\textbf{Statement under comment.} Equal spherical-cap grains stand on a flat floor and touch in a hexagonal array. Their contact angle is $\theta$. The area gain $G$, solid area facing the gas divided by projected area, is
\begin{equation}
G(\theta)=
\begin{cases}
1+K\tan^2(\theta/2), & 0<\theta\le \pi/2,\\
1+K(1-\cos\theta)^2, & \pi/2\le\theta\le\pi,
\end{cases}
\qquad K=\frac{\pi}{2\sqrt3}.
\label{eq:main}
\end{equation}
The comments below supply the steps behind each phrase of this statement, then give the grains a conformal dielectric of finite thickness.

\paragraph{On ``spherical-cap grains''.}
Each grain is the part above the plane $z=0$ of a ball of radius $R$. The floor $z=0$ between the grains is silicon, like the grains, and belongs to the same electrode. All grains have the same $R$ and $\theta$.

The contact angle is measured inside the grain, from the floor to the tangent of the cap at the contact line. To relate it to the position of the ball, let the centre lie at height $h$, and let $\psi$ be the angle at the centre from the upward axis to a contact point. In a vertical section through the axis this point is $(R\sin\psi,\;h+R\cos\psi)$. The unit tangent running from it up the cap is $(-\cos\psi,\sin\psi)$, and the unit vector running along the base into the grain is $(-1,0)$. Their scalar product is $\cos\psi$, so the angle between them is $\psi$, which means $\psi=\theta$. Since the contact point has height zero,
\begin{equation}
h=-R\cos\theta ,\qquad a=R\sin\theta ,
\label{eq:centre}
\end{equation}
where $a$ is the radius of the base circle. The centre is below the floor for $\theta<\pi/2$, on it for a hemisphere and above it for $\theta>\pi/2$. In the last case the grain is undercut: its widest section hangs over a narrower base.

\paragraph{On the curved area.}
A ring of the sphere between polar angles $\psi$ and $\psi+d\psi$ has circumference $2\pi R\sin\psi$ and width $R\,d\psi$. Hence
\begin{equation}
A_{\rm cap}=\int_0^\theta 2\pi R^2\sin\psi\,d\psi
=2\pi R^2(1-\cos\theta).
\label{eq:cap}
\end{equation}
The integral runs along the surface, not over its projection, so it passes through $\psi=\pi/2$ without a change of form. The height of the cap is $R(1-\cos\theta)$. The same integral between any two horizontal planes that cut a sphere of radius $R$ gives $2\pi R$ times their vertical separation; this form is used again below.

\paragraph{On ``touching'': where the two cases come from.}
At height $z$ a grain has a circular section of radius
\begin{equation}
\rho(z)=\sqrt{R^2-(z-h)^2},\qquad 0\le z\le h+R .
\end{equation}
Two equal grains whose axes are a distance $d$ apart have no common interior if $d\ge2\rho(z)$ at every height. They touch when $d=2\rho_{\max}$.

If $h\le0$, $\rho$ falls with height from the floor upward, so its maximum is the base radius $a$. If $h\ge0$, the equator $z=h$ lies within the grain and the maximum is $R$. Therefore
\begin{equation}
d=
\begin{cases}
2R\sin\theta, & \theta\le\pi/2,\\
2R, & \theta\ge\pi/2 .
\end{cases}
\label{eq:spacing}
\end{equation}
Shallow grains touch at their feet; undercut grains touch at their equators.

\paragraph{On ``hexagonal array''.}
The lattice vectors $(d,0)$ and $(d/2,\sqrt3\,d/2)$ span a cell that holds one grain. Its projected area is their determinant,
\begin{equation}
A=\frac{\sqrt3}{2}d^2=
\begin{cases}
2\sqrt3\,R^2\sin^2\theta, & \theta\le\pi/2,\\
2\sqrt3\,R^2, & \theta\ge\pi/2 .
\end{cases}
\label{eq:cell}
\end{equation}

\paragraph{On ``solid area facing the gas''.}
Each grain removes from the floor the disc on which it stands, of area $\pi a^2$, and supplies its cap. The floor that remains is $A-\pi a^2$. This holds for undercut grains too: the floor under an overhang is hidden from above but still borders the gas. Subtracting the equatorial disc $\pi R^2$ would discard it.

With $c=\cos\theta$, the area added by one grain is
\begin{align}
\Delta A&=A_{\rm cap}-\pi a^2
=\pi R^2\left[2(1-c)-(1-c^2)\right]\nonumber\\
&=\pi R^2(1-c)\left[2-(1+c)\right]
=\pi R^2(1-c)^2 .
\label{eq:added}
\end{align}
This expression holds for both kinds of grain. The case distinction enters through the cell area alone.

\paragraph{On assembling the result.}
The area facing the gas per cell is $A+\Delta A$, so
\begin{equation}
G=1+\frac{\Delta A}{A}.
\end{equation}
For $\theta\le\pi/2$, equations \eqref{eq:cell} and \eqref{eq:added} give
\begin{equation}
G=1+\frac{\pi(1-\cos\theta)^2}{2\sqrt3\,\sin^2\theta}
=1+K\tan^2(\theta/2).
\end{equation}
The last step uses $1-\cos\theta=2\sin^2(\theta/2)$ and $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$, whose ratio is $\tan(\theta/2)$. For $\theta\ge\pi/2$ the factor $\sin^2\theta$ is absent from the cell area, and
\begin{equation}
G=1+K(1-\cos\theta)^2 .
\end{equation}
This proves \eqref{eq:main}. The radius has cancelled: enlarging every length by one factor multiplies both areas by its square.

\paragraph{On the join at the hemisphere.}
Both forms give $G=1+K$ at $\theta=\pi/2$, which is 1.91. Their first derivatives also agree:
\begin{equation}
\frac{d}{d\theta}\tan^2(\theta/2)
=\frac{\tan(\theta/2)}{\cos^2(\theta/2)}=2,
\qquad
\frac{d}{d\theta}(1-\cos\theta)^2
=2(1-\cos\theta)\sin\theta=2
\end{equation}
at that angle. The reason is that $\sin^2\theta$, the factor by which the two cell areas differ, is stationary there. The second derivative of $G$ with respect to $\theta$ in radians drops from 3.63 to 1.81 where contact passes from feet to equators.

\paragraph{On exceeding the hemisphere.}
For $\pi/2<\theta<\pi$ the derivative $(\pi/\sqrt3)(1-\cos\theta)\sin\theta$ is positive. Thus every undercut array in this model has a larger gain than touching hemispheres. The upper end, $\theta=\pi$, is a layer of balls resting on points, with $G=1+2\pi/\sqrt3$, or 4.63.

The formula with the tangent cannot be continued into this range. It would put the axes at $2R\sin\theta<2R$, and neighbouring grains would interpenetrate near their equators.

\paragraph{On what the undercut contributes.}
Write $u=h/R=-\cos\theta$, which is positive for undercut grains. Then
\begin{equation}
G=1+K(1+u)^2=(1+K)+2Ku+Ku^2 .
\label{eq:split}
\end{equation}
The first bracket is the area visible from directly above: the upper half of each sphere and the floor outside the equatorial discs. The term $2Ku$ is the spherical zone below the equator, of area $2\pi Rh$, divided by $2\sqrt3R^2$. The term $Ku^2$ is the floor under the overhang, of area $\pi(R^2-a^2)=\pi h^2$, divided by the same cell area. A coating confined to surfaces visible from above would therefore cover an area $1+K$ per unit projected area, whatever the undercut.

How much of the gain is hidden from a view from directly above? The full gain $G$ of the bare array and the part visible from above are plotted against the contact angle; the sphere radius need not be specified, since it cancels. The curves coincide up to the hemisphere, beyond which the visible part stays at $1+K$, or 1.91, while $G$ continues to rise, so the widening gap is the area supplied by the undercut.

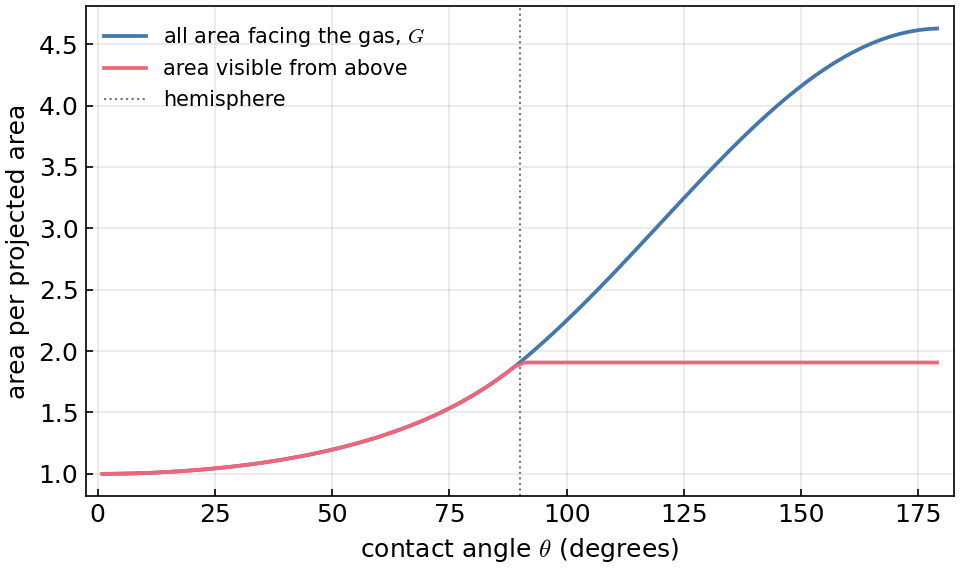

\paragraph{On ``reached'': the way in.}
Three mutually touching grains have their axes at the corners of an equilateral triangle of side $2R$. The vertical line through its centroid is $2R/\sqrt3$ from each axis. This exceeds $R$, so the line runs from the gas above to the floor without meeting a grain.

Below the equators, neighbouring sections are separated by $2R-2\rho(z)>0$. The gas in each horizontal plane there is connected around the grains. Any gas point below the equators can thus be joined to a centroid line, and through it to the gas above. The whole area in \eqref{eq:main} is open to a vapour.

\paragraph{On ``conformal'': the coated shape.}
Let the dielectric have thickness $t$, and let conformal mean that it fills all gas points within distance $t$ of the original solid. This premise includes a sufficient supply of reactants at every open surface.

All points with $0<z\le t$ lie in the solid or the film, because the plane $z=0$ is solid, as floor or as grain base. Consider next a point outside the grains with $z>t$. Its distance from the floor exceeds $t$, so it belongs to the film if it lies within $t$ of a grain. The nearest point of the full ball is then at a height of at least $z-t>0$, and so lies on the cap. Hence the coated solid is the layer $z\le t$ together with balls of radius $R+t$ about the old centres.

Neighbouring coated balls overlap, since their centres are still $2R$ apart. The plane midway between two centres cuts from each ball a spherical segment of height $(R+t)-R=t$. The curved surface of this segment lies inside the neighbour and does not face the gas.

\paragraph{On the conditions for an open coated array.}
The six segments on one ball must not overlap, and they must stay above the plane $z=t$. Each has angular radius $\alpha$ with $\cos\alpha=R/(R+t)$. Adjacent segment axes are $\pi/3$ apart, so separation requires $\alpha<\pi/6$, or
\begin{equation}
t<\left(\frac{2}{\sqrt3}-1\right)R .
\label{eq:throat}
\end{equation}
This is also the condition $R+t<2R/\sqrt3$ for the centroid line to remain open.

The lowest point of a segment is at $h-\sqrt{(R+t)^2-R^2}$. Requiring this to exceed $t$ gives $(h-t)^2>2Rt+t^2$ with $h>t$, which reduces to
\begin{equation}
t<\frac{h^2}{2(R+h)} .
\label{eq:foot}
\end{equation}
The right side is smaller than $h$, so the requirement $h>t$ is then met as well. Under \eqref{eq:foot} the coated balls cut the plane $z=t$ in discs of radius less than $R$. These discs are disjoint, and the gas around the feet remains connected. Both conditions hold at every earlier stage of growth if they hold at its end.

\paragraph{On the free area of the dielectric.}
The free area $S$ per cell has three parts. The coated sphere above $z=t$ has height $(h+R+t)-t=R+h$ and area $2\pi(R+t)(R+h)$. Six hidden segments remove $6\cdot2\pi(R+t)t$. The flat film surface has area $A$ less the disc cut by the coated ball. Thus
\begin{align}
S={}&2\pi(R+t)(R+h)-12\pi t(R+t)\nonumber\\
&+A-\pi\left[(R+t)^2-(h-t)^2\right].
\end{align}
The square bracket factors as $(R+h)(R-h+2t)$. Collecting the terms that contain $R+h$,
\begin{equation}
2(R+t)-(R-h+2t)=R+h ,
\end{equation}
so that
\begin{equation}
S=A+\pi(R+h)^2-12\pi t(R+t).
\end{equation}
Division by $A=2\sqrt3R^2$ gives the gain of the free dielectric surface, with $x=t/R$:
\begin{equation}
G_{\rm free}=G-2\sqrt3\,\pi\,x(1+x).
\label{eq:free}
\end{equation}
As $x\to0$, $G_{\rm free}\to G$. The lost area comes from the merging of films at the six contacts. The changes at the foot and on the rest of the sphere cancel.

\paragraph{On the amount of dielectric.}
When the thickness grows by $dt$, each free surface element advances by $dt$ along its normal, and the film volume per cell grows by $S\,dt$. Edges where surface parts meet contribute in second order in $dt$. The film volume per projected area is therefore
\begin{equation}
\tau=\int_0^t G_{\rm free}\,dt'
=t\left[G-2\sqrt3\,\pi\left(\frac{x}{2}+\frac{x^2}{3}\right)\right].
\label{eq:volume}
\end{equation}
This $\tau$ is the thickness that the same film volume would have on a flat floor of the projected area.

\paragraph{Numerical illustration: strongly undercut grains.}
Take model silicon grains with $\theta=135^\circ$ and an assumed sphere radius of 50~nm, coated with a conformal dielectric of assumed thickness 4~nm. The centres lie 35.4~nm above the floor, the base radius is 35.4~nm, and the cell area corresponds to 1.15 × 10¹⁰ grains per cm$^2$.

The bare electrode has
\begin{equation}
G=1+K(1-\cos\theta)^2=3.64,
\end{equation}
compared with 1.91 for touching hemispheres. In the split \eqref{eq:split}, the zone below the equator supplies 1.28 and the floor under the overhang 0.453. Continuing the tangent formula to this angle would give 6.29, a value that belongs to interpenetrating grains.

The thickness limits are 7.74~nm from \eqref{eq:throat} and 7.32~nm from \eqref{eq:foot}. The film is thinner than both, so the gas space stays open down to the feet. Equation \eqref{eq:free} then gives
\begin{equation}
G_{\rm free}=2.70.
\end{equation}
The free dielectric surface thus still exceeds the bare-hemisphere value. By \eqref{eq:volume}, the deposited volume equals that of a flat film 12.7~nm thick.